# Cancellation of the Bohr–Weisskopf term in the specific hyperfine difference

The ground-state hyperfine splittings of a H-like ion, $\Delta E_1$ (state $1s$), and of the Li-like ion of the same isotope, $\Delta E_2$ (state $1s^2\,2s$), both depend on how the magnetic moment is spread over the nucleus. To leading order in the nuclear radius this dependence drops out of the **specific difference**

$$\Delta'=\Delta E_2-\xi\,\Delta E_1$$

for one value of $\xi$. Route 1 finds that value by comparing wave functions inside the nucleus. Route 2 finds it by treating the nucleus as a boundary condition on the energy levels. Both are evaluated for a model of $^{207}\mathrm{Pb}^{81+}$ and $^{207}\mathrm{Pb}^{79+}$.

## Model and conventions

We set $\hbar=m=c=1$, with $m$ the electron mass. Lengths are then in units of $\hbar/mc$ = 386 fm, and energies include the rest energy. We write

$$a=Z\alpha,\qquad \gamma=\sqrt{1-a^2},\qquad N=\sqrt{2+2\gamma},$$

and require $1/2<\gamma<1$. The nucleus is fixed, and its charge is spherical and confined to $r\le R$. The electron's potential energy in its field is $V_N=-(a/R)\,\varphi(y)$ with $y=r/R$, where $\varphi$ is positive, bounded and equal to $1/y$ for $y\ge1$.

The index $n=1$ labels the $1s$ electron of the H-like ion, with $V=V_N$. The index $n=2$ labels the $2s$ electron of the Li-like ion, with $V=V_N+V_s$. The closed $1s^2$ shell is taken to have no magnetic coupling and to act through the bounded, local, central potential $V_s(r)$. Setting $V_s=0$ gives the $2s$ state of the one-electron ion.

The large and small radial functions of an $s_{1/2}$ state obey the Dirac equations

$$P'=\frac{P}{r}+(E+1-V)\,Q,\qquad Q'=-\frac{Q}{r}-(E-1-V)\,P, \tag{1}$$

with $\int_0^\infty(P^2+Q^2)\,dr=1$. We assume $0<-Q<P$ for $0<r\le R$, also in the limit $R\to0$. That limit is taken with the shapes of the nuclear distributions fixed as functions of $y$.

The nucleus has spin $I$ and magnetic moment $\mu$, spread with a spherical density. Let $F(r)$ be the fraction of the moment within radius $r$, with $0\le F\le1$ and $F=1$ for $r\ge R$. The vector potential is that of a point dipole multiplied by $F$. To first order in it, the levels of total angular momentum $I\pm1/2$ are split by

$$\Delta E_n=K\int_0^\infty F\,h_n\,dr,\qquad h_n=-\frac{P_nQ_n}{r^2},\qquad K=\frac43\,\alpha\,\frac{\mu}{\mu_N}\,\frac{m}{m_p}\,\frac{2I+1}{2I}, \tag{2}$$

where $\mu_N$ is the nuclear magneton and $m_p$ the proton mass. Writing $F=1-(1-F)$ gives

$$\Delta E_n=K(H_n-B_n),\qquad H_n=\int_0^\infty h_n\,dr,\qquad B_n=\int_0^R(1-F)\,h_n\,dr. \tag{3}$$

The point-dipole integral $H_n$ does not contain $F$. The Bohr–Weisskopf term is $-KB_n$, and its relative size is $\varepsilon_n=B_n/H_n$. The specific difference becomes

$$\Delta'=K(H_2-\xi H_1)-K(B_2-\xi B_1). \tag{4}$$

The cancellation therefore follows once $B_2/B_1$ is shown to be the same for every $F$.

## Route 1: proportional wave functions

### Step 1. The state enters through a small parameter

Put $P_n=g_n\,r\,u_n$ and $Q_n=-g_n\,r\,s_n$ with $u_n(0)=1$, so that $g_n$ carries the normalisation. Define $e_1=E_1$ and $e_2=E_2-V_s$. For the solution regular at the origin, Eq. (1) integrates to

$$u_n(y)=1-\int_0^y\big[a\varphi+R(e_n+1)\big]\,s_n\,dy',\qquad s_n(y)=\frac1{y^2}\int_0^y\big[a\varphi+R(e_n-1)\big]\,u_n\,y'^2\,dy'. \tag{5}$$

The energy and the screening appear here multiplied by $R$. The kernels are bounded, so the iteration of these Volterra equations converges uniformly for $0\le y\le1$. The solution thus differs by $O(R)$ from the solution $\bar u,\bar s$ obtained by dropping the terms in $R$, and $\bar u,\bar s$ are the same for both states.

Both $s_n$ and $\bar s$ vanish linearly at the origin and are positive elsewhere in the nucleus. Since $h_n=g_n^2u_ns_n$, it follows that

$$\rho(r)\equiv\frac{h_2(r)}{h_1(r)}=\frac{g_2^2}{g_1^2}\,\big[1+O(R)\big] \tag{6}$$

uniformly for $r\le R$.

### Step 2. The ratio of the corrections is a weighted mean

By Eq. (3),

$$\frac{B_2}{B_1}=\frac{\int_0^R\rho\,(1-F)\,h_1\,dr}{\int_0^R(1-F)\,h_1\,dr}.$$

The weight $(1-F)h_1$ is not negative, so $B_2/B_1$ lies between the smallest and the largest value of $\rho$ in the nucleus. For any $\xi$ in that interval,

$$|B_2-\xi B_1|\le(\rho_{\max}-\rho_{\min})\,B_1. \tag{7}$$

By Eq. (6) the width of the interval is $O(R)$. The Bohr–Weisskopf term in $\Delta'$ is therefore smaller by one power of $R$ than the term in either splitting, and $\xi=g_2^2/g_1^2$ at leading order.

### Step 3. The amplitudes follow from the point nucleus

Outside the nucleus $\varphi=1/y$, and the terms in $R$ in Eq. (5) stay small against $a\varphi$ as long as $r\ll a$. Without them the solutions are combinations of $y^{\gamma-1}$ and $y^{-\gamma-1}$. Continuity at $y=1$ gives the first power in $\bar u$ the coefficient

$$b=\frac{(1+\gamma)\,\bar u(1)-a\,\bar s(1)}{2\gamma},$$

which is positive because $\bar s<\bar u$. In the window $R\ll r\ll a$ we thus have $P_n\simeq g_n\,b\,R^{1-\gamma}r^\gamma$, with the same $b$ for both states.

As $R\to0$ the normalised $P_n$ tends to the point-nucleus function, which starts as $C_nr^\gamma$. Comparing the two forms gives

$$\xi\to\frac{C_2^2}{C_1^2}. \tag{8}$$

### Step 4. Closed form without screening

For a point nucleus and $V_s=0$, Eq. (1) has the $1s$ solution

$$E_1=\gamma,\qquad P_1=C_1r^\gamma e^{-ar},\qquad Q_1=-\frac{a}{1+\gamma}\,P_1 .$$

The $2s$ solution has $E_2=N/2$ and, with $x=2ar/N$,

$$P_2=C_2r^\gamma e^{-x/2}\Big[1-\frac{x}{N(N-1)}\Big],\qquad Q_2=-\frac{a\,C_2}{1+\gamma}\,r^\gamma e^{-x/2}\Big[1-\frac{x}{(N+2)(N-1)}\Big].$$

Each normalisation integral is a sum of gamma functions. With $2\gamma+1=N^2-1$ they give

$$C_1^2=\frac{(1+\gamma)(2a)^{2\gamma+1}}{2\,\Gamma(2\gamma+1)},\qquad C_2^2=\frac{(N+2)(N-1)(2a)^{2\gamma+1}}{8N^{2\gamma}\,\Gamma(2\gamma+1)}.$$

Since $1+\gamma=N^2/2$, the one-electron coefficient is

$$\boxed{\;\xi_0=\frac{(N+2)(N-1)}{2N^{2\gamma+2}}\;} \tag{9}$$

For small $a$ we have $\gamma\simeq1-a^2/2$ and $N\simeq2-a^2/4$, so that

$$\xi_0=\frac18\Big[1+\Big(\ln2+\frac3{16}\Big)a^2+O(a^4)\Big].$$

The coefficient tends to $1/8$ at low $Z$.

The closed form of Step 4, Eq. (9), is plotted against $Z$ for a point nucleus and $V_s=0$, together with its expansion to order $a^2$. Both curves rise from $1/8$, but the expansion falls increasingly short in heavy ions. For lead, $Z$ = 82, it gives 0.164 against the full value $\xi_0$ = 0.174.

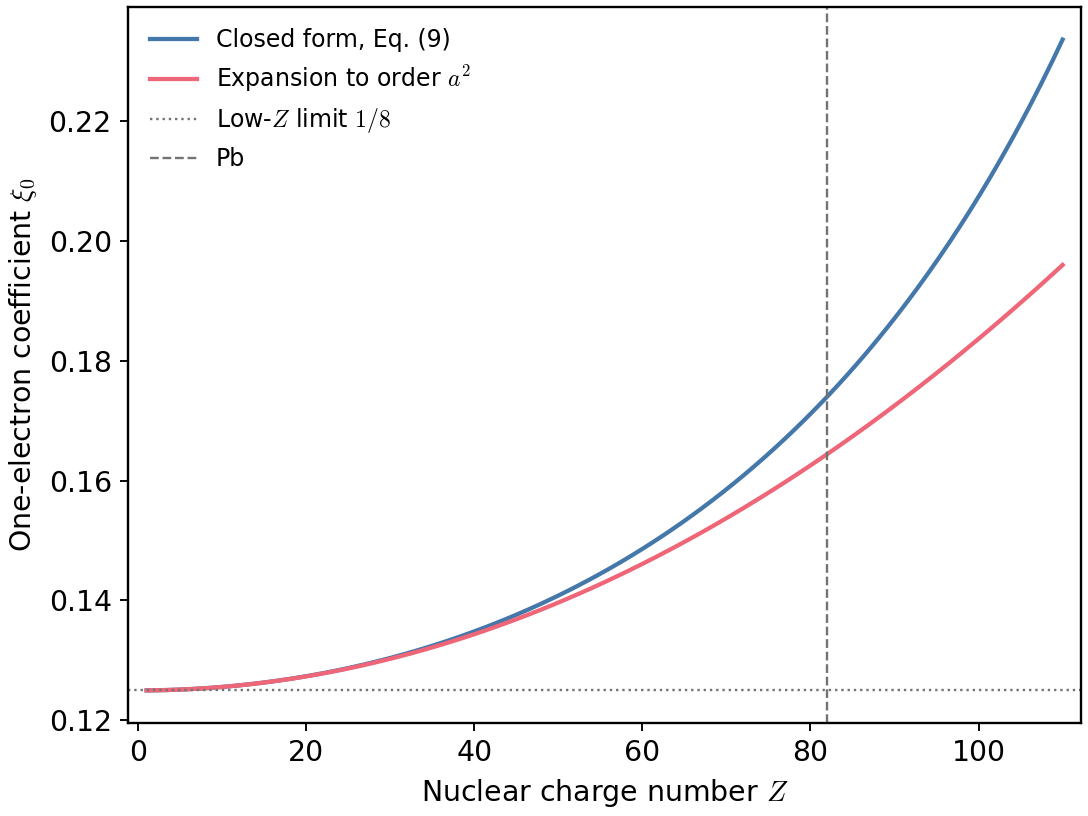

The same functions give $H_1=a^3/[\gamma(2\gamma-1)]$ and $H_2=H_1/[N^3(N-1)]$, and both integrals converge because $\gamma>1/2$. The ratio of the relative corrections is then

$$\frac{\varepsilon_2}{\varepsilon_1}=\frac{B_2}{B_1}\,\frac{H_1}{H_2}\to\xi_0\,N^3(N-1), \tag{10}$$

which contains no nuclear parameter other than $Z$.

## Route 2: the nucleus as a boundary condition

### Step 1. A change of magnetisation as a level shift

Take two magnetisation models whose densities are bounded near the origin, and let $\delta F$ be the difference of their functions $F$. Define the auxiliary potential

$$W(r)=-\tau\,\frac{R\,\delta F(r)}{2r^2},$$

where $\tau$ is a real parameter. It is bounded and vanishes outside the nucleus. Adding it to both off-diagonal elements of the radial Hamiltonian adds $-WP$ to $P'$ and $+WQ$ to $Q'$ in Eq. (1).

The expectation value of this addition is $2\int WPQ\,dr$. The Hellmann–Feynman theorem and Eq. (2) then give

$$\frac{\partial E_n}{\partial\tau}\Big|_{\tau=0}=R\int_0^R\delta F\,h_n\,dr=\frac{R}{K}\,\delta(\Delta E_n). \tag{11}$$

The change of a splitting between the two models can thus be read from the motion of an eigenvalue.

### Step 2. The interior supplies one number

The ratio $z=Q/P$ obeys a Riccati equation, with $z=0$ at the origin:

$$\frac{dz}{dy}=-\frac{2z}{y}-\tau\,\frac{\delta F}{y^2}\,z-a\varphi\,(1+z^2)-R\big[e-1+(e+1)z^2\big].$$

Here $e=E$ for the H-like ion and $e=E-V_s$ for the Li-like ion. The last term vanishes as $R\to0$. The surface value $z_N(\tau)$ is then independent of the energy and of the screening.

### Step 3. The exterior supplies a function of energy

Consider first $V=-a/r$ and $0<E<1$. Define

$$\lambda=\sqrt{1-E^2},\qquad \nu=\frac{aE}{\lambda},\qquad \eta=\frac a\lambda,\qquad x=2\lambda r .$$

For $\sigma=\pm\gamma$, substitute into Eq. (1)

$$P_\pm=\frac{r^\sigma e^{-x/2}\,(X+Y)}{\eta+1+\sigma-\nu},\qquad Q_\pm=-\frac{\lambda}{1+E}\,\frac{r^\sigma e^{-x/2}\,(X-Y)}{\eta+1+\sigma-\nu}.$$

The sum and the difference of the two equations are

$$x\frac{dX}{dx}+(\sigma-\nu)X=(\eta+1)Y,\qquad x\frac{dY}{dx}+(\sigma+\nu-x)Y=(1-\eta)X .$$

Eliminating $Y$ with $\eta^2-\nu^2=a^2$ leaves Kummer's equation. In terms of Kummer's function $M$,

$$X=(\eta+1)\,M(\sigma-\nu,2\sigma+1,x),\qquad Y=(\sigma-\nu)\,M(\sigma-\nu+1,2\sigma+1,x).$$

At small $r$ these solutions behave as $P_\pm\simeq r^{\pm\gamma}$ and $Q_\pm\simeq(\pm\gamma-1)\,r^{\pm\gamma}/a$.

At large $x$, $M(p,q,x)\simeq\Gamma(q)\,e^xx^{p-q}/\Gamma(p)$. Each $P_\pm$ therefore grows as $x^{-\nu}e^{x/2}$, with the coefficient

$$\frac{(2\lambda)^{-\sigma}\,\Gamma(2\sigma+1)}{(\eta+1+\sigma-\nu)\,\Gamma(\sigma-\nu)}.$$

A bound state $P_++DP_-$ needs the growth to cancel, which fixes

$$D(E)=-(2\lambda)^{-2\gamma}\,\frac{\Gamma(1+2\gamma)}{\Gamma(1-2\gamma)}\;\frac{\eta+1-\gamma-\nu}{\eta+1+\gamma-\nu}\;\frac{\Gamma(-\gamma-\nu)}{\Gamma(\gamma-\nu)}. \tag{12}$$

### Step 4. Matching

The combination has the ratio $Q/P=z$ at a given radius if

$$D=-\frac{Q_+-zP_+}{Q_--zP_-}. \tag{13}$$

At $r=R$ the small-$r$ forms turn this into the quantisation condition

$$D(E)=R^{2\gamma}\,\frac{\gamma-1-a\,z_N(\tau)}{\gamma+1+a\,z_N(\tau)}.$$

At $\tau=0$ the denominator is positive because $|z_N|<1$. The left side contains no nuclear structure, and the right side does not depend on the state. Differentiating with respect to $\tau$ shows that $D'(E_n)\,\partial E_n/\partial\tau$ is the same for both levels, where $D'=dD/dE$. By Eq. (11),

$$\delta(\Delta E_2)=\xi\,\delta(\Delta E_1),\qquad \xi=\frac{D'(E_1)}{D'(E_2)}. \tag{14}$$

Hence $\Delta'$ has the same value for any two magnetisation models, at leading order in $R$. Shrinking one of them to a point dipole gives $B_2=\xi B_1$.

### Step 5. The slopes

As $R\to0$ the levels tend to the zeros of $D$, which are the zeros of $1/\Gamma(\gamma-\nu)$. The $1s$ level has $\nu=\gamma$ and $\eta=1$, and the $2s$ level has $\nu=\gamma+1$ and $\eta=N$. At these points $1/\Gamma(\gamma-\nu)$ has the slopes $-1$ and $+1$ in $\nu$. The recurrence of the gamma function then gives

$$\frac{dD}{d\nu}\Big|_{1s}=-\frac{\Gamma(2\gamma)\,(1-\gamma)}{(2a)^{2\gamma}},\qquad \frac{dD}{d\nu}\Big|_{2s}=-\frac{\Gamma(2\gamma)\,N^{2\gamma}}{(2a)^{2\gamma}}\,\frac{N-2\gamma}{N(2\gamma+1)}.$$

From $E=\nu/\eta$ we have $d\nu/dE=\eta^3/a^2$. With $N-2\gamma=(2-N)(N+1)$ and $a^2=N^2(4-N^2)/4$, the slopes in energy are

$$D'(E_1)=-\frac{\Gamma(2\gamma)}{(1+\gamma)(2a)^{2\gamma}},\qquad D'(E_2)=-\frac{4\,\Gamma(2\gamma)\,N^{2\gamma}}{(N+2)(N-1)(2a)^{2\gamma}}.$$

Their ratio is $(N+2)(N-1)/(2N^{2\gamma+2})$. This is Eq. (9), obtained without normalising a wave function.

### Step 6. Screening

For the Li-like ion we assume that the two core charges lie on a sphere of radius $r_c>R$, so that $V_s=2\alpha/\max(r,r_c)$. Inside that sphere the solutions are $P_\pm,Q_\pm$ at the shifted energy $E-2\alpha/r_c$. Outside it the solution is the decaying one of Step 3, with $a$ replaced by $a-2\alpha$.

Inserting the outer ratio $z$ at $r_c$ into Eq. (13) defines a new function $D_s(E)$. The right side of the quantisation condition is unchanged. Equation (14) therefore holds with $D'(E_2)$ replaced by the slope of $D_s$ at its $2s$ zero.

## The lead pair in numbers

We take $Z$ = 82 and a model nucleus with assumed spin $I$ = 0.5, assumed moment $\mu/\mu_N$ = 0.6, and its charge on a spherical surface of assumed radius $R$ = 5.5 fm. The core radius is assumed to be $r_c$ = 800 fm. All results below are those of this model. It has $a$ = 0.5984, $\gamma$ = 0.8012 and $K$ = 3.249 eV.

### The limit of small radius

Without screening, Eqs. (9) and (10) give $\xi_0$ = 0.17400 and $\varepsilon_2/\varepsilon_1$ = 1.068. With screening, numerical normalisation in Eq. (8) gives $\xi$ = 0.16699, and the slopes in Eq. (14) give $\xi$ = 0.16699. The two routes agree, and the core lowers the coefficient by 4.0 %.

### Finite radius

Inside the charged surface the potential is constant. With $T_n=e_n-1+a/R$ and $k_n^2=T_n(T_n+2)$, the solutions are spherical Bessel functions:

$$u_n=j_0(k_nr),\qquad s_n=\frac{T_n}{k_n}\,j_1(k_nr).$$

We insert $z=-s_n/u_n$ at $R$ into Eq. (13), keep the full Coulomb solutions, and equate the result to $D(E)$ or $D_s(E)$. The roots give $k_1R$ = 0.6096 and $k_2R$ = 0.6117, both below $\pi$. The ratio $-Q/P$ rises from zero to 0.204 ($1s$) and 0.204 ($2s$) at the surface, so the premise $0<-Q<P$ holds. The amplitudes $g_n$ and the integrals $H_n$ follow by quadrature.

Since $du_n/dr=-(T_n+2)s_n$, a moment on a thin shell of radius $r_m\le R$ has

$$B_n=\frac{g_n^2}{2(T_n+2)}\,\big[1-j_0^2(k_nr_m)\big].$$

Averaging over shells with the weight $3r_m^2/R^3$ gives the uniformly magnetised sphere:

$$B_n=\frac{g_n^2}{2(T_n+2)}\Big[1-\frac{3\,(2k_nR-\sin2k_nR)}{4(k_nR)^3}\Big].$$

Both $j_0(x)$ and $3j_1(x)/x$ are products of factors $1-x^2/x_i^2$ over their positive zeros $x_i$. Because $k_2>k_1$, each factor falls faster with $r$ for the $2s$ state, so $\rho$ decreases outwards. It runs from $\rho(0)$ = 0.16708 to $\rho(R)$ = 0.16696, and $B_2/B_1$ lies in this interval for every admissible $F$.

We fix $\xi$ = 0.167038, the value of $B_2/B_1$ for the uniform sphere. It lies within one percent of the screened value for $R\to0$.

| Magnetisation | $\varepsilon_1$ (%) | $\varepsilon_2/\varepsilon_1$ | $\Delta E_1$ (meV) | $\Delta E_2$ (meV) | $\Delta'$ (meV) |
|---|---|---|---|---|---|
| Point dipole | 0 | – | 1287.90 | 200.126 | -15.00233 |
| Shell at $R/2$ | 0.480 | 1.07513 | 1281.73 | 199.095 | -15.00249 |
| Uniform sphere | 1.12 | 1.07496 | 1273.42 | 197.707 | -15.00233 |
| Shell at $R$ | 1.85 | 1.07486 | 1264.10 | 196.150 | -15.00195 |

The first and third rows have equal $\Delta'$ by the choice of $\xi$. Over the four rows $\Delta E_2$ varies by 3.98 meV and $\Delta'$ by 5.3 × 10⁻⁴ meV, more than a thousand times less. For the uniform sphere $B_2=\xi B_1$, so Eq. (4) gives $\Delta'=K(H_2-\xi H_1)=KH_2(1-\varepsilon_2/\varepsilon_1)$, which is negative because $\varepsilon_2>\varepsilon_1$ in that row.

## What each route assumes

**Both routes** rest on these premises:

- Each active electron obeys a one-particle Dirac equation in a local central potential, with no exchange, correlation, recoil or radiative terms.
- The hyperfine coupling is taken to first order, with a spherical magnetisation confined to $r\le R$.
- The two ions share the same charge distribution, moment and function $F$.
- The coupling satisfies $1/2<\gamma<1$, and $0<-Q<P$ inside the nucleus.

**Route 1** adds the following:

- The states are normalised, since $\xi$ comes from their amplitudes at the nucleus.
- The screening potential is bounded and may otherwise have any shape.
- The weight $1-F$ is not negative. This gives the bound (7), which holds at finite $R$.
- The limit $R\to0$ is used to close the interval of $\rho$ and to reach Eq. (8).

**Route 2** adds the following:

- The function $\delta F/r^2$ is bounded, so that the Hellmann–Feynman theorem applies. Its sign is free.
- The potential just outside the nucleus is a Coulomb potential plus a constant, and $2\gamma$ is not an integer, so that the two solutions $P_\pm$ exist.
- The zeros of $D$ and $D_s$ are simple, since Eq. (14) divides by a slope.
- The limit $R\to0$ is used from Step 2 on, so Eq. (14) is a leading-order result and carries no bound at finite $R$.

In both routes the closed form (9) also requires $V_s=0$. For the Li-like and H-like pair, $\xi$ is independent of the magnetisation at leading order in $R$, and its value depends on the screening potential.